\section*{Copper moved to the grain boundaries of an aluminium line: when does the resistivity fall?}

\subsection*{Premises}

\textbf{Lecturer.} Current flows along $z$ through an aluminium line. Planar grain boundaries lie normal to the current at spacing $D$. At first all the copper is dissolved in the grains; then part of it moves to the boundaries. Temperature and $D$ stay fixed, and no copper enters or leaves the line.

Let $x$ be the atomic fraction of copper in the grains, uniform within them, with initial value $x_0$. Let $n$ be the number of atoms per volume. Copper replaces aluminium atom for atom, so we take $n$ as constant. The grain resistivity is linear in $x$,
\begin{equation}
\rho_{\mathrm g}(x)=\rho_{\mathrm h}+A\,x ,
\label{eq:grain}
\end{equation}
where $\rho_{\mathrm h}$ belongs to the host without copper and $A>0$ is the resistivity per atomic fraction.

The areal excess $G$ is the number of copper atoms per boundary area beyond those that the grain composition, continued up to the boundary plane, would supply. In the same way, $\gamma$ is the resistance times area of one boundary beyond that of grain material continued up to the plane. We take it to depend on $G$ alone, and linearly:
\begin{equation}
\gamma(G)=\gamma_0+\gamma' G,\qquad \gamma'=\frac{d\gamma}{dG}.
\label{eq:gb}
\end{equation}
One period of the line holds one grain and one boundary in series. Its resistance times area is $D\rho_{\mathrm g}+\gamma$, so the resistivity of the line is
\begin{equation}
\rho=\rho_{\mathrm g}(x)+\frac{\gamma(G)}{D}.
\label{eq:series}
\end{equation}

\subsection*{A wrong attempt}

\textbf{Lecturer.} The attempt that comes next is wrong, and so is its answer. Please set it out in full, so that we can find the line that fails.

\textbf{Student.} Before the move there is no excess, so
\begin{equation}
\rho_{\mathrm{before}}=\rho_{\mathrm h}+A x_0+\frac{\gamma_0}{D}.
\label{eq:before}
\end{equation}
After the move each boundary carries the excess $G$, so I wrote
\begin{equation}
\rho_{\mathrm{after}}=\rho_{\mathrm h}+A x_0+\frac{\gamma_0+\gamma' G}{D}
\qquad\text{(wrong)}.
\label{eq:faulty}
\end{equation}
Subtraction gives
\begin{equation}
\Delta\rho_{\mathrm{wrong}}=\frac{G}{D}\,\gamma'
\qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}
By this answer the resistivity falls if $\gamma'<0$ and rises if $\gamma'>0$. Copper that makes a boundary more resistive would then make the line more resistive. I still find that convincing.

\subsection*{The symptom}

\textbf{Lecturer.} Test it on a case whose answer follows from the grain law alone. Take a crystal without boundaries and mark imaginary planes in it at spacing $D$. Gather copper in a thin slab at each plane, and let the law (\ref{eq:grain}) hold at every point with the local fraction $x(z)$. The resistance times area of one period is
\begin{equation}
\int_0^D\left[\rho_{\mathrm h}+A\,x(z)\right]dz
=\rho_{\mathrm h}D+\frac{A}{n}\int_0^D n\,x(z)\,dz .
\label{eq:marked}
\end{equation}
The last integral is the number of copper atoms per area in one period. Gathering the atoms changes their places but not their number. The resistivity of this crystal therefore stays the same.

\textbf{Student.} My formula needs a $\gamma'$, and an imaginary plane has none.

\textbf{Lecturer.} It has one by the definitions we laid down. Let the slab have width $w$ and let $y(z)$ be its copper fraction above that of the surrounding grain. Its extra resistance times area is $A\int_0^w y\,dz$, and its excess is $G=n\int_0^w y\,dz$. The quotient is
\begin{equation}
\gamma'_{\mathrm{plane}}=\frac{A\int_0^w y\,dz}{n\int_0^w y\,dz}=\frac{A}{n}.
\label{eq:neutral}
\end{equation}
With this slope, (\ref{eq:wrong}) predicts a rise of $AG/(nD)$, whereas (\ref{eq:marked}) gives no change. That contradiction is the symptom.

\textbf{Student.} A marked plane is still not a grain boundary. Perhaps my formula fails for marked planes and holds for boundaries.

\textbf{Lecturer.} Your derivation used (\ref{eq:grain}), (\ref{eq:gb}) and (\ref{eq:series}), and nothing else about the boundary. The marked plane satisfies all three, with $\gamma_0=0$ and $\gamma'=A/n$. A valid derivation from those premises would have to cover it.

\subsection*{The faulty line}

\textbf{Lecturer.} Count the copper atoms per area in one period. Before the move there are $n x_0 D$. In your line (\ref{eq:faulty}) the grain still has the fraction $x_0$ and the boundary has the excess $G$, which makes
\begin{equation}
n x_0 D+G .
\label{eq:created}
\end{equation}
The line has gained $G$ atoms per boundary area from nowhere. The fault is the term $A x_0$ in (\ref{eq:faulty}): it counts the resistance added at the boundary but leaves out the purification of the grains.

\textbf{Student.} I left it out on purpose. A grain is thick, and the loss in its copper fraction is $G/(nD)$. That goes to zero as $D$ grows.

\textbf{Lecturer.} The loss goes to zero, but it acts over the whole length $D$. The grain's resistance times area falls by
\begin{equation}
D\,A\,\frac{G}{nD}=\frac{A\,G}{n},
\label{eq:loss}
\end{equation}
and $D$ has cancelled. The boundary's gain, $\gamma' G$, does not contain $D$ either. The term you dropped stands to the term you kept as $A/n$ to $\gamma'$, however thick the grains are.

\textbf{Student.} Suppose the copper came from a source outside the line, and the grains kept their fraction $x_0$.

\textbf{Lecturer.} Then (\ref{eq:created}) would be the correct count and (\ref{eq:wrong}) the correct change. That process adds copper to the line. Ours moves copper within it.

\subsection*{The mended derivation}

\textbf{Student.} Then I start from the conserved number of atoms:
\begin{equation}
n x D+G=n x_0 D
\quad\Longrightarrow\quad
x=x_0-\frac{G}{nD}.
\label{eq:conserve}
\end{equation}
The fraction $x$ cannot be negative, so $G\le n x_0 D$. I put $x$ into (\ref{eq:grain}) and the result into (\ref{eq:series}):
\begin{equation}
\rho_{\mathrm{after}}=\rho_{\mathrm h}+A x_0-\frac{A\,G}{nD}+\frac{\gamma_0+\gamma' G}{D}.
\label{eq:after}
\end{equation}
Subtracting (\ref{eq:before}) leaves
\begin{equation}
\Delta\rho=\frac{G}{D}\left(\frac{d\gamma}{dG}-\frac{A}{n}\right).
\label{eq:result}
\end{equation}

\textbf{Lecturer.} Since $G$ and $D$ are positive, the bracket fixes the sign. Segregation lowers the resistivity if
\begin{equation}
\frac{d\gamma}{dG}<\frac{A}{n}.
\label{eq:criterion}
\end{equation}
The marked plane has $\gamma'=A/n$, and (\ref{eq:result}) now gives it no change, as (\ref{eq:marked}) demands.

\textbf{Student.} So a boundary may become more resistive while the line becomes less resistive.

\textbf{Lecturer.} Yes, for $0<\gamma'<A/n$. In that interval your first answer has the wrong sign. Each copper atom per area contributes $A/n$ to the resistance times area while it sits in a grain, and $\gamma'$ once it sits at a boundary. The move pays if the second contribution is the smaller one.

\subsection*{The size of the error}

\textbf{Student.} I want to see that interval in numbers, for copper in an aluminium line.

\textbf{Lecturer.} We take a model line of that kind. Its material parameters are assumed round values, so the results belong to the model and not to the real alloy. We assume $\rho_{\mathrm h}=27\,\Omega\,\mathrm{nm}$, $A=1000\,\Omega\,\mathrm{nm}$ per unit atomic fraction, $n=60\,\mathrm{nm}^{-3}$, $\gamma_0=200\,\Omega\,\mathrm{nm}^2$ and $\gamma'=10\,\Omega\,\mathrm{nm}^4$. The conditions are $D=100\,\mathrm{nm}$, $x_0=0.2\,\%$ and $G=5\,\mathrm{nm}^{-2}$.

The break-even slope is $A/n=16.7\,\Omega\,\mathrm{nm}^4$. The assumed $\gamma'$ is positive and smaller than this, so the model lies in the interval where the two answers differ in sign.

\textbf{Student.} By (\ref{eq:conserve}) the copper fraction of the grains falls from $0.2\,\%$ to $0.117\,\%$. The supply suffices. The resistivity goes from $31.00\,\Omega\,\mathrm{nm}$ to $30.67\,\Omega\,\mathrm{nm}$, a change of $-0.333\,\Omega\,\mathrm{nm}$. My first answer was a rise of $0.500\,\Omega\,\mathrm{nm}$.

\textbf{Lecturer.} The error is the difference between the two,
\begin{equation}
\Delta\rho_{\mathrm{wrong}}-\Delta\rho=\frac{A\,G}{nD}
=0.833\,\Omega\,\mathrm{nm}.
\label{eq:error}
\end{equation}
That is $2.50$ times the magnitude of the correct change, and $2.69\,\%$ of the initial resistivity.

Between $\gamma'=0$ and the break-even slope $A/n$, the first answer lies above the initial resistivity and the correct one below it; outside that interval both lie on the same side. The plot shows the resistivity after the move against $\gamma'$, with $D=100\,\mathrm{nm}$, $x_0=0.2\,\%$, $G=5\,\mathrm{nm}^{-2}$ and the other model parameters held fixed. The two sloping lines are parallel, so the error is the same for every $\gamma'$.

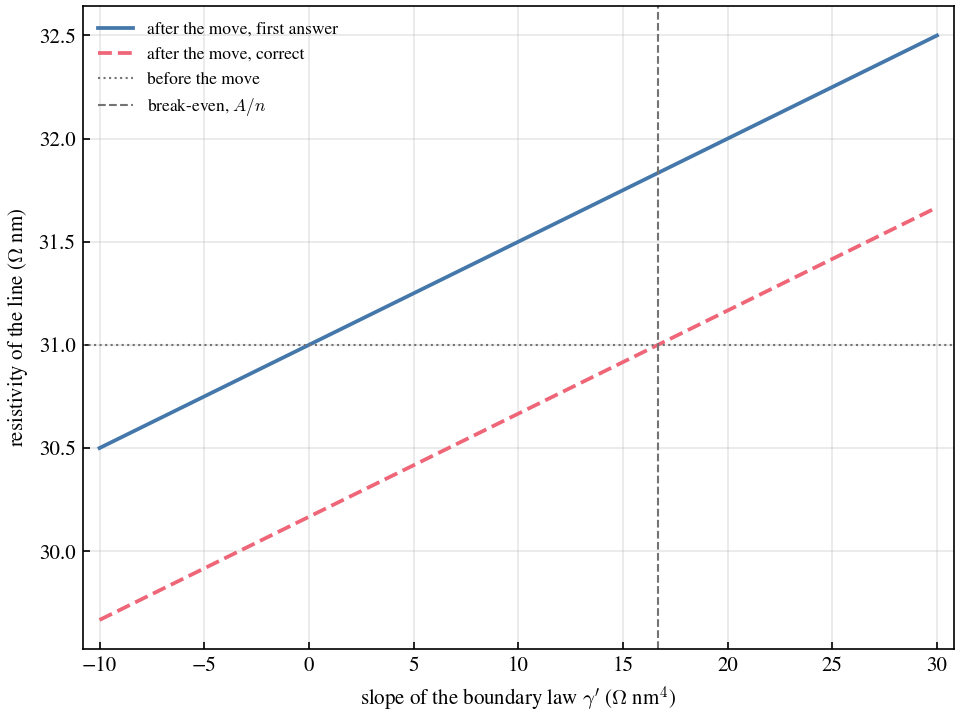

\textbf{Student.} With another grain size my sign might come out right.

\textbf{Lecturer.} Hold $G$ fixed and change $D$. All three columns scale as $1/D$, and no sign changes:

\begin{center}
\begin{tabular}{cccc}
\hline
$D$ (nm) & $\Delta\rho_{\mathrm{wrong}}$ ($\Omega\,$nm) & $\Delta\rho$ ($\Omega\,$nm) & error ($\Omega\,$nm)\\
\hline
$50$ & $1$ & $-0.667$ & $1.67$\\
$100$ & $0.500$ & $-0.333$ & $0.833$\\
$400$ & $0.125$ & $-0.0833$ & $0.208$\\
\hline
\end{tabular}
\end{center}

\subsection*{What the linear premise does}

\textbf{Student.} You held $G$ fixed. Let a fixed share $f$ of all the copper move instead. Then $G=f n x_0 D$ grows with the spacing.

\textbf{Lecturer.} Put that into (\ref{eq:result}):
\begin{equation}
\Delta\rho=f n x_0\left(\gamma'-\frac{A}{n}\right).
\label{eq:share}
\end{equation}
Now even the magnitude is independent of $D$, and the sign still follows from (\ref{eq:criterion}).

\textbf{Student.} And if $\gamma$ is curved?

\textbf{Lecturer.} Replace (\ref{eq:gb}) by $\gamma=\gamma_0+\gamma'G+bG^2$ with $b>0$, where $\gamma'$ now means the slope at $G=0$. The same subtraction gives
\begin{equation}
\Delta\rho=\frac{G}{D}\left(\gamma'+bG-\frac{A}{n}\right).
\label{eq:curved}
\end{equation}
At fixed $G$ the sign is still independent of $D$. With your fixed share, however, the bracket contains $b f n x_0 D$. If $\gamma'<A/n$, it vanishes at
\begin{equation}
D^{*}=\frac{A/n-\gamma'}{b f n x_0}.
\label{eq:dstar}
\end{equation}
The resistivity falls for $D<D^{*}$ and rises for $D>D^{*}$. With the linear law (\ref{eq:gb}) there is no such crossover: the sign of $d\gamma/dG-A/n$ decides for every spacing that can supply the excess.